# Variance gain from fractional deposition scoring in DSMC

**Student:** I have a direct simulation Monte Carlo (DSMC) model in which silane strikes a patch of hot silicon wall. Each impact sticks with an assumed probability $s=$ 0.0001. I measure deposition by counting the particles that stick. You want me to add $s$ to the tally at every impact, including those that bounce. Why should a bounce count as film?

**Lecturer:** Because the tally estimates an expected deposit, and each impact contributes $s$ to that expectation. Let us fix the notation. In one run, $K$ simulated particles hit the patch, and $K$ is Poisson distributed with mean $N$. At impact $i$ the variable $B_i$ is 1 if the particle sticks and 0 if it does not. The $B_i$ are independent of each other and of $K$, and each equals 1 with probability $s$, where $0<s\le 1$. The two tallies are

$$D_a=\sum_{i=1}^{K}B_i ,\qquad D_f=\sum_{i=1}^{K}s=sK .$$

I call $D_a$ the analog tally and $D_f$ the fractional tally. By relative variance I mean the variance divided by the square of the mean. The claim is

$$\frac{\operatorname{Var}D_a}{(\mathrm E D_a)^2}=\frac{1}{Ns},\qquad \frac{\operatorname{Var}D_f}{(\mathrm E D_f)^2}=\frac1N ,$$

so fractional scoring multiplies the relative variance by $s$.

**Student:** Each simulated particle stands for $W$ real molecules. Where is $W$?

**Lecturer:** The deposit in real molecules is $WD$. Its variance carries $W^2$, and so does its squared mean. For a fixed $W$, the same for all particles, the factor cancels.

**Student:** And does the fractional tally change what happens to the particle?

**Lecturer:** Not in this comparison. In both cases the program draws $B_i$ and removes the particle if $B_i=1$. The gas sees the same history, and the two tallies differ in what they write down.

## First derivation: condition on the number of impacts

**Student:** Then prove it, and please don't quote the variance of a Poisson variable without showing it.

**Lecturer:** The probability of $k$ impacts is $e^{-N}N^k/k!$. Cancelling $k$ against the factorial gives

$$\mathrm E K=\sum_{k\ge1}k\,\frac{e^{-N}N^k}{k!}=N\sum_{k\ge1}\frac{e^{-N}N^{k-1}}{(k-1)!}=N .$$

Cancelling $k(k-1)$ in the same way gives $\mathrm E[K(K-1)]=N^2$. Therefore

$$\operatorname{Var}K=\mathrm E[K(K-1)]+\mathrm E K-(\mathrm E K)^2=N^2+N-N^2=N .$$

The fractional tally is $s$ times $K$, so

$$\mathrm E D_f=Ns,\qquad \operatorname{Var}D_f=s^2N .$$

Dividing by $(Ns)^2$ gives $1/N$.

**Student:** That was the easy half. My tally has two sources of randomness.

**Lecturer:** So separate them. Write the deviation from the mean as

$$D_a-Ns=(D_a-sK)+s(K-N).$$

The first bracket is the luck of sticking, and the second is the luck of arrival. Hold $K=k$ fixed. Since $B_i^2=B_i$, each outcome has variance $\mathrm E B_i^2-(\mathrm E B_i)^2=s-s^2=s(1-s)$. The $k$ outcomes are independent, so their variances add:

$$\mathrm E[D_a\mid K=k]=ks,\qquad \operatorname{Var}(D_a\mid K=k)=ks(1-s).$$

**Student:** When you square the deviation you get a cross term. Why may you drop it?

**Lecturer:** At fixed $K$, the factor $K-N$ is a constant and $D_a-sK$ has mean zero. Their product averages to zero for each $K$, hence also after averaging over $K$. The two squares remain:

$$\operatorname{Var}D_a=\underbrace{s(1-s)\,\mathrm E K}_{\text{sticking}}+\underbrace{s^2\operatorname{Var}K}_{\text{arrival}}=Ns(1-s)+Ns^2=Ns .$$

The mean is $\mathrm E D_a=s\,\mathrm E K=Ns$, so the relative variance is $Ns/(Ns)^2=1/(Ns)$. The ratio of the fractional to the analog value is $(1/N)/(1/(Ns))=s$.

**Student:** It still looks as if you got information for nothing.

**Lecturer:** The information is the value of $s$, which you typed into the model. The analog tally replaces that known number by a coin toss. The toss supplies $Ns(1-s)$ of the total variance $Ns$, which is the fraction $1-s$. Fractional scoring removes that part and leaves the arrival part. At $s=1$ there is no toss to remove, and the two tallies coincide.

**Student:** But then my books don't balance. The particles removed from the gas are $D_a$, and the film receives $D_f$.

**Lecturer:** They balance on average, since both means are $Ns$. In a single run the mismatch $D_a-D_f$ is the sticking bracket above, with mean zero and variance $Ns(1-s)$.

## Second derivation: cut the run into short intervals

**Student:** I'd like a proof that doesn't condition on the total count.

**Lecturer:** Then let the impacts arrive in time. Take a Poisson process of constant rate $\lambda$ during a run of length $\tau$, so that $N=\lambda\tau$. Each impact adds a score $w$ with $0\le w\le1$. Scores at different impacts are independent, have the same distribution, and do not depend on the arrival times. Write $\langle w\rangle$ and $\langle w^2\rangle$ for the averages over one impact.

Let $m(t)$ and $V(t)$ be the mean and variance of the score collected in an interval of length $t$. Scores from disjoint intervals are independent. Cutting the run into $M$ equal intervals of length $h=\tau/M$ therefore gives

$$m(\tau)=M\,m(h),\qquad V(\tau)=M\,V(h).$$

**Student:** You have moved the problem to a shorter interval. What makes it easier there?

**Lecturer:** Two impacts in the same short interval contribute at second order in $h$. Put $x=\lambda h$. One impact has probability $xe^{-x}$, and its contributions to the mean and to the mean square of the score are $xe^{-x}\langle w\rangle$ and $xe^{-x}\langle w^2\rangle$.

**Student:** And the intervals with two or more impacts? I want a bound.

**Lecturer:** With $k$ impacts the score is at most $k$ and its square at most $k^2$. For $k\ge2$ we have $k\le k(k-1)$ and $k^2\le 2k(k-1)$. Moreover,

$$\sum_{k\ge2}k(k-1)\frac{e^{-x}x^k}{k!}=x^2\sum_{k\ge2}\frac{e^{-x}x^{k-2}}{(k-2)!}=x^2 .$$

So multiple impacts add at most $x^2$ to the mean and at most $2x^2$ to the mean square. Since $xe^{-x}=x+O(x^2)$,

$$m(h)=\lambda h\langle w\rangle+O(h^2),\qquad V(h)=\lambda h\langle w^2\rangle+O(h^2).$$

The squared mean, which has to be subtracted to get $V(h)$, is itself of order $h^2$ and sits in the last term.

**Student:** You now multiply by $M$, so the errors pile up.

**Lecturer:** There are $M=\tau/h$ of them, each of order $h^2$, so their sum is of order $h$:

$$V(\tau)=M\lambda h\langle w^2\rangle+M\,O(h^2)=N\langle w^2\rangle+O(1/M).$$

The left side does not depend on $M$. Letting $M\to\infty$ removes the remainder, and the same argument works for the mean:

$$m(\tau)=N\langle w\rangle,\qquad V(\tau)=N\langle w^2\rangle,\qquad \frac{V(\tau)}{m(\tau)^2}=\frac{\langle w^2\rangle}{N\langle w\rangle^2}.$$

Now insert the two scores.

| Tally | Score $w$ at an impact | $\langle w\rangle$ | $\langle w^2\rangle$ | Relative variance |
|---|---|---|---|---|
| analog | 1 with probability $s$, otherwise 0 | $s$ | $s$ | $1/(Ns)$ |
| fractional | $s$ | $s$ | $s^2$ | $1/N$ |

The ratio is $s$ again. In this picture the gain comes from the mean square of a single score: rare large scores have a larger mean square than frequent small scores with the same mean.

## The numbers for the silane model

**Student:** What does it buy me with $s=$ 0.0001?

**Lecturer:** Take a run with $N=$ 10⁶ expected impacts on the patch. The expected number of stuck particles is 100. The relative standard deviation, the square root of the relative variance, is as follows.

| Tally | Relative standard deviation |
|---|---|
| analog | 10 % |
| fractional | 0.100 % |

Now turn the question round and ask for a relative standard deviation of $\delta=$ 1 %. The analog tally needs $N=1/(s\delta^2)$, which is 1.00 × 10⁸ expected impacts. The fractional tally needs $N=1/\delta^2$, which is 10000.

**Student:** Suppose I run the smaller number and keep my old tally. What do I see?

**Lecturer:** Possibly a bare wall. With $k$ impacts, none sticks with probability $(1-s)^k$. Averaging over the Poisson law gives

$$P(D_a=0)=\sum_{k\ge0}\frac{e^{-N}N^k}{k!}(1-s)^k=e^{-N}e^{N(1-s)}=e^{-Ns}.$$

For 10000 expected impacts this is 0.368. The fractional tally reads zero when there is no impact at all, which has probability $e^{-N}$.

These figures belong to the model with its assumed $s$.

The sticking probability $s$ is varied in the plot, which shows the relative standard deviation of both tallies at a fixed $N=$ 10⁶ expected impacts. The analog curve falls as $s$ grows and meets the level fractional line at $s=1$. At the model's $s=$ 0.0001, marked by the vertical line, the analog value is higher by a factor of 100.

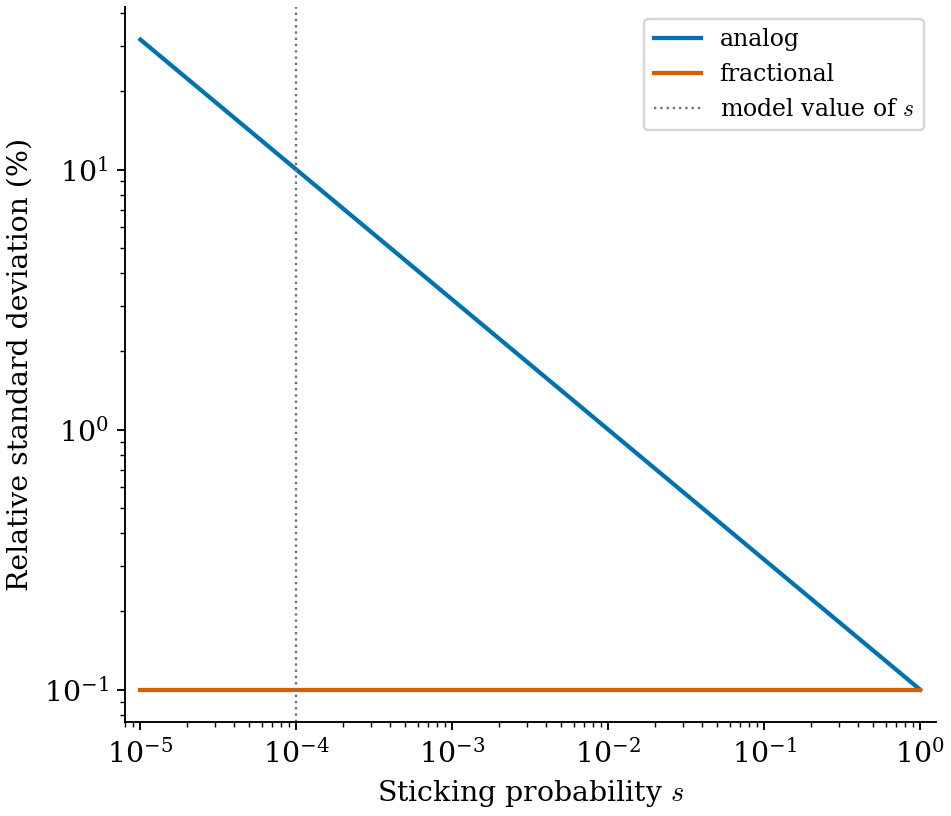

## What each route assumes

**Student:** Both proofs gave the same answer. Did they use the same premises?

**Lecturer:** They share three. The sticking probability is known and is the same at every impact. The outcomes are independent of each other. The outcomes do not influence how many impacts occur.

They differ in what they ask of the arrivals:

- **The first route** uses the total count $K$ through its mean and variance. It needs $\operatorname{Var}K=\mathrm E K=N$ and makes no statement about when the impacts occur.
- **The second route** uses a Poisson process in time, with a constant rate and independent disjoint intervals. It also uses bounded scores. In return it handles any score distribution on $0\le w\le1$.

**Student:** Let me attack the first one. What if my impacts are not Poisson, but the coins are still independent of $K$?

**Lecturer:** Write $\operatorname{Var}K=\Phi N$, where $\Phi=1$ is the Poisson value. The separation into sticking and arrival goes through unchanged:

$$\operatorname{Var}D_a=Ns(1-s)+\Phi Ns^2,\qquad \operatorname{Var}D_f=\Phi Ns^2,\qquad \frac{\operatorname{Var}D_f}{\operatorname{Var}D_a}=\frac{\Phi s}{1-s+\Phi s}.$$

The difference of the variances, $Ns(1-s)$, does not contain $\Phi$. The ratio does, and it equals $s$ for $\Phi=1$. If the number of impacts is fixed in advance, $\Phi=0$, and the fractional tally has no variance at all.

**Student:** So fractional scoring can't lose?

**Lecturer:** It can, if the coins influence the count. Put $n$ particles in a closed box whose whole wall is the patch, and run until all have stuck. The analog tally reads $n$ in every run, so its variance is zero. One particle makes $k$ impacts with probability $s(1-s)^{k-1}$. This geometric law has mean $1/s$ and variance $(1-s)/s^2$. For $n$ independent particles the fractional tally therefore has

$$\mathrm E D_f=s\,\frac ns=n,\qquad \operatorname{Var}D_f=s^2\,n\,\frac{1-s}{s^2}=n(1-s).$$

For $s<1$ the fractional tally is the noisier one. With $n=$ 100 particles its relative standard deviation is 10.0 %, against zero for the analog tally.

**Student:** Which step of the first proof breaks?

**Lecturer:** The statement $\mathrm E[D_a\mid K=k]=ks$. In the box $D_a=n$ whatever $K$ is, because a particle that fails to stick returns for another impact. The cross term no longer vanishes. The result for the patch rests on impacts whose number is unaffected by earlier sticking.

**Student:** Then I attack the second one. Suppose the wall has active and passive sites, and $s$ is an average over them.

**Lecturer:** Let each impact independently find an active site with probability $f$ and stick there with probability $s_1$. On a passive site it does not stick. The average is $s=fs_1$. If you score the local probability, $w=s_1$ on active sites and $w=0$ on passive ones, so

$$\langle w\rangle=fs_1,\qquad \langle w^2\rangle=fs_1^2 .$$

The analog score is still 0 or 1, with $\langle w^2\rangle=\langle w\rangle=fs_1$. The ratio of the variances is now $s_1=s/f$. For an assumed $f=$ 0.01 and the same average $s$, it is 0.0100 instead of 0.0001.

**Student:** So part of the gain has gone, because the type of site is itself a toss that I put into the score.

**Lecturer:** And you can take that toss out as well. If $f$ is known, score the average $fs_1$ at every impact. Then $\langle w^2\rangle=(fs_1)^2=s^2$, and the ratio returns to $s$. Under the stated premises, each known random choice that is replaced by its mean removes its own contribution to the variance, and the Poisson arrivals leave $1/N$.